\section*{Output resistance of a two-phase switched-capacitor converter}

A switched-capacitor converter moves charge in packets, and its average output voltage falls as the load current rises. The ratio of that fall to the load current is the output resistance. It follows here from the relaxation of one flying capacitor, first for a 1:1 converter and then for a 2:1 step-down converter.

\subsection*{Premises and conventions}

\begin{itemize}
\item The flying capacitor has constant capacitance $C$. Its voltage $v$ is that of the positive plate minus that of the negative plate. It has no leakage, and its plates have no parasitic capacitance to other nodes.
\item The clock has frequency $f$ and period $T=1/f$. Phases 1 and 2 each last $T/2$, and switching takes no time.
\item In each phase the closed switches and wiring put a total constant resistance $R$ in series with $C$. Open switches carry no current.
\item The input is held at a constant voltage $V_{\mathrm{in}}$. An output reservoir, taken in the limit of infinite capacitance, holds the output at a constant voltage $V_{\mathrm{out}}$.
\item The load draws a constant current $I_L$. In periodic operation the reservoir gains no net charge, so the converter delivers the charge $I_LT$ to the output in each period.
\end{itemize}

For a converter with ideal voltage ratio $m$, the output resistance is defined by
\begin{equation}
R_{\mathrm{out}}=\frac{mV_{\mathrm{in}}-V_{\mathrm{out}}}{I_L},
\label{eq:def}
\end{equation}
with $m=1$ for the 1:1 converter and $m=1/2$ for the 2:1 step-down converter.

\subsection*{Step 1: relaxation within a phase}

In phase $k$ the capacitor and the resistance $R$ form a loop with constant voltage sources. Let $E_k$ be the capacitor voltage at which the loop current vanishes. Kirchhoff's voltage law, with the current $C\,dv/dt$ into the positive plate, gives
\begin{equation}
RC\,\frac{dv}{dt}=E_k-v .
\label{eq:ode}
\end{equation}
With $t$ counted from the start of the phase, the solution is
\begin{equation}
v(t)=E_k+\left[v(0)-E_k\right]e^{-t/(RC)} .
\label{eq:relax}
\end{equation}
Over a full phase the distance from $E_k$ therefore shrinks by the factor
\begin{equation}
x=e^{-T/(2RC)},\qquad 0<x<1 .
\label{eq:x}
\end{equation}

\subsection*{Step 2: the periodic state}

Let $v_a$ be the capacitor voltage at the start of phase 1 and $v_b$ the voltage at its end. The capacitor voltage is continuous, so phase 2 starts at $v_b$. Let $v_a'$ be the voltage at the end of phase 2. Equation \eqref{eq:relax} gives
\begin{equation}
v_b=xv_a+(1-x)E_1,\qquad v_a'=xv_b+(1-x)E_2 .
\label{eq:maps}
\end{equation}
Eliminating $v_b$ gives the map over one period,
\begin{equation}
v_a'=x^2v_a+x(1-x)E_1+(1-x)E_2 .
\end{equation}
Since $x^2<1$, this map has one fixed point, and the deviation from it shrinks by the factor $x^2$ in every period. Each starting voltage thus leads to the same periodic state, in which $v_a'=v_a$.

\subsection*{Step 3: charge moved per phase}

In the periodic state, subtracting the second relation in \eqref{eq:maps} from the first gives
\begin{equation}
v_b-v_a=-x(v_b-v_a)+(1-x)(E_1-E_2).
\end{equation}
Collecting the terms in $v_b-v_a$ yields
\begin{equation}
v_b-v_a=\frac{1-x}{1+x}\,(E_1-E_2).
\label{eq:swing}
\end{equation}
Define
\begin{equation}
u=\frac{T}{4RC}=\frac{1}{4fRC},
\end{equation}
so that $x=e^{-2u}$. Multiplying numerator and denominator by $e^{u}$ turns the fraction into a hyperbolic tangent:
\begin{equation}
\frac{1-e^{-2u}}{1+e^{-2u}}=\frac{e^{u}-e^{-u}}{e^{u}+e^{-u}}=\tanh u .
\end{equation}
The capacitor takes up the charge $q=C(v_b-v_a)$ in phase 1 and gives up the same charge in phase 2:
\begin{equation}
q=C\,(E_1-E_2)\tanh u .
\label{eq:q}
\end{equation}
The converter topology enters through $E_1$, $E_2$ and the number of packets $q$ that reach the output per period.

\subsection*{Step 4: the 1:1 converter}

In phase 1 the capacitor is connected through $R$ between the input and ground, so $E_1=V_{\mathrm{in}}$. In phase 2 it is connected through $R$ between the output and ground, so $E_2=V_{\mathrm{out}}$. The output receives one packet $q$ per period, in phase 2. Hence
\begin{equation}
I_L=fq=fC\,(V_{\mathrm{in}}-V_{\mathrm{out}})\tanh u .
\end{equation}
Definition \eqref{eq:def} with $m=1$ gives
\begin{equation}
R_{\mathrm{out}}^{(1:1)}=\frac{1}{fC}\coth\!\left(\frac{1}{4fRC}\right).
\label{eq:one}
\end{equation}

\subsection*{Step 5: the 2:1 step-down converter}

In phase 1 the positive plate is connected to the input and the negative plate to the output, with $R$ in the loop. The current vanishes when $v=V_{\mathrm{in}}-V_{\mathrm{out}}$, which is $E_1$. In phase 2 the positive plate is connected to the output and the negative plate to ground, again with $R$ in the loop, so $E_2=V_{\mathrm{out}}$. Therefore
\begin{equation}
E_1-E_2=V_{\mathrm{in}}-2V_{\mathrm{out}}
=2\left(\frac{V_{\mathrm{in}}}{2}-V_{\mathrm{out}}\right).
\label{eq:two-drive}
\end{equation}
In phase 1 the charging current passes through the capacitor branch into the output and delivers $q$. In phase 2 the capacitor discharges into the output and delivers $q$ again. The load current is then
\begin{equation}
I_L=2fq=4fC\left(\frac{V_{\mathrm{in}}}{2}-V_{\mathrm{out}}\right)\tanh u .
\end{equation}
Definition \eqref{eq:def} with $m=1/2$ gives
\begin{equation}
R_{\mathrm{out}}^{(2:1)}=\frac{1}{4fC}\coth\!\left(\frac{1}{4fRC}\right)
=\frac14\,R_{\mathrm{out}}^{(1:1)} ,
\label{eq:two}
\end{equation}
for equal $f$, $C$ and $R$. One factor of two comes from the two packets per period, the other from the doubled voltage difference in \eqref{eq:two-drive}.

\subsection*{Step 6: dependence on frequency}

Since $1/(fC)=4Ru$, the 1:1 result can also be written as
\begin{equation}
R_{\mathrm{out}}^{(1:1)}=4R\,u\coth u .
\end{equation}
For slow switching, $u\to\infty$ and $\coth u\to1$, so $R_{\mathrm{out}}^{(1:1)}$ approaches $1/(fC)$. For fast switching, $u\to0$ and $u\coth u\to1$, so it approaches $4R$. Between these limits the slope is
\begin{equation}
\frac{d}{du}\left(u\coth u\right)=\frac{\sinh 2u-2u}{2\sinh^2u}>0
\qquad(u>0),
\end{equation}
because $\sinh 2u>2u$ for positive $u$. Raising $f$ at fixed $R$ and $C$ lowers $u$ and therefore lowers the output resistance towards $4R$. For the 2:1 converter the two limits are $1/(4fC)$ and $R$.

\subsection*{Step 7: energy balance}

The power dissipated in $R$ follows from the same relaxation. At the start of phase 1 the voltage across $R$ is $E_1-v_a$, and at the start of phase 2 its magnitude is $v_b-E_2$ when $E_1>E_2$. By \eqref{eq:maps}, each of these equals $(v_b-v_a)/(1-x)$. With \eqref{eq:swing}, their common value is
\begin{equation}
U=\frac{E_1-E_2}{1+x}.
\end{equation}
The voltage across $R$ decays as $Ue^{-t/(RC)}$ in both phases, so the energy lost per period is
\begin{equation}
W=2\int_0^{T/2}\frac{U^2}{R}\,e^{-2t/(RC)}\,dt
=CU^2(1-x^2)=C(E_1-E_2)^2\tanh u=q\,(E_1-E_2).
\end{equation}
For the 1:1 converter, $fq=I_L$ and $E_1-E_2=I_LR_{\mathrm{out}}$. For the 2:1 converter, $fq=I_L/2$ and $E_1-E_2=2I_LR_{\mathrm{out}}$. In both cases
\begin{equation}
fW=I_L^2R_{\mathrm{out}} .
\end{equation}
The output resistance thus accounts for the whole resistive loss, although $R_{\mathrm{out}}$ tends to a value independent of $R$ in the slow limit.

In the 2:1 converter the input supplies one packet $q$ per period, in phase 1, so the input power is $fqV_{\mathrm{in}}=I_LV_{\mathrm{in}}/2$. The efficiency under the stated premises is
\begin{equation}
\eta=\frac{I_LV_{\mathrm{out}}}{I_LV_{\mathrm{in}}/2}=\frac{2V_{\mathrm{out}}}{V_{\mathrm{in}}} .
\label{eq:eta}
\end{equation}

\subsection*{Numerical illustration: a sensor-node converter}

Consider a model 2:1 converter for a low-leakage sensor node, clocked at $f=$ 10 kHz. The flying capacitance is assumed to be $C=$ 1 nF, and the series resistance in each phase is assumed to be $R=$ 20 k$\Omega$. Leakage is set to zero, as in the premises. The input voltage is 2.4 V and the load current is 2 $\mu$A.

The argument of the hyperbolic function is $u=$ 1.25, which gives $\coth u=$ 1.18. For a 1:1 converter with these components, \eqref{eq:one} gives 118 k$\Omega$. This exceeds both the slow-limit value $1/(fC)=$ 100 k$\Omega$ and the fast-limit value $4R=$ 80 k$\Omega$.

For the 2:1 converter, \eqref{eq:two} gives
\[
R_{\mathrm{out}}^{(2:1)}=29.5\ \mathrm{k}\Omega .
\]
The load current lowers the output by 58.9 mV from its ideal value $V_{\mathrm{in}}/2$, to $V_{\mathrm{out}}=$ 1.141 V. By \eqref{eq:eta}, the efficiency of this model converter is 95.1 per cent.

Step 6 is illustrated by the output resistance of the 2:1 converter, plotted against the clock frequency with $C=$ 1 nF and $R=$ 20 k$\Omega$ held fixed. The full result follows $1/(4fC)$ at low frequency and levels off towards $R$ at high frequency, staying above both limits. The model converter, at 10 kHz, lies in the bend between the two regimes.

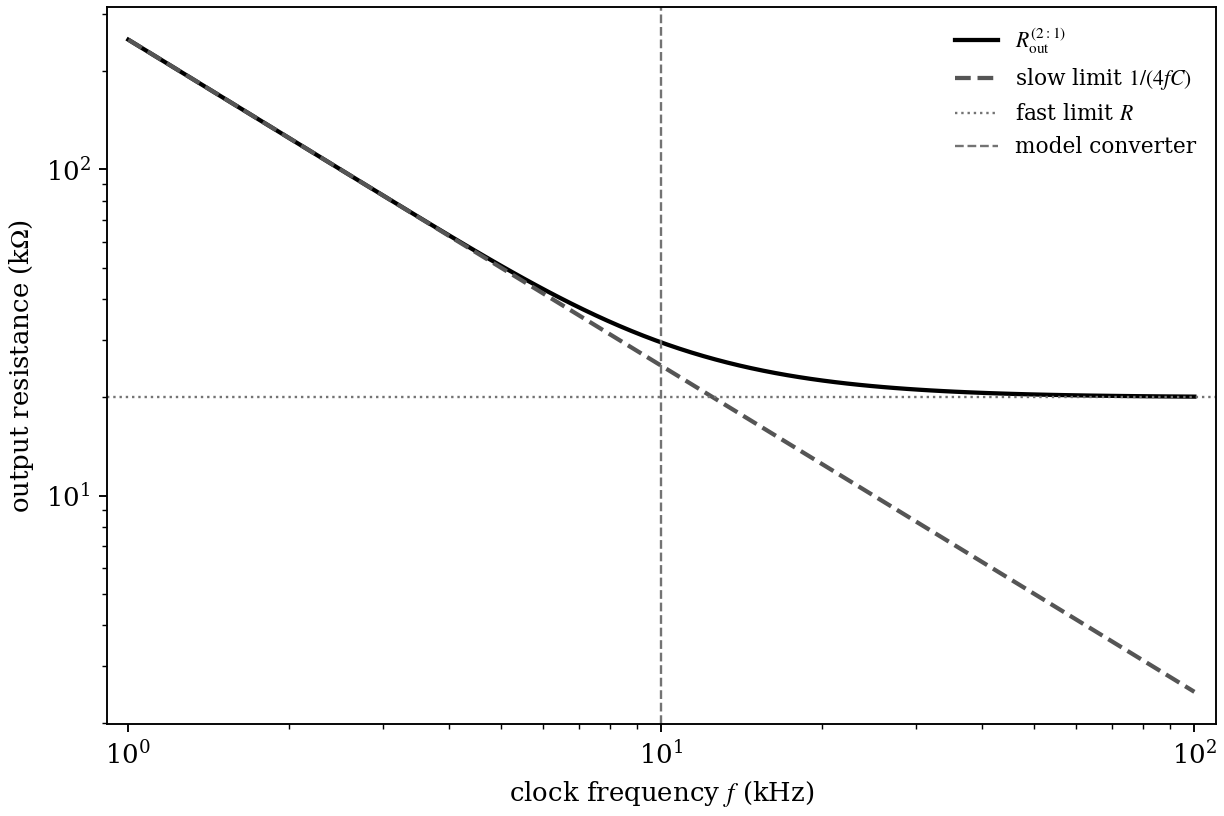

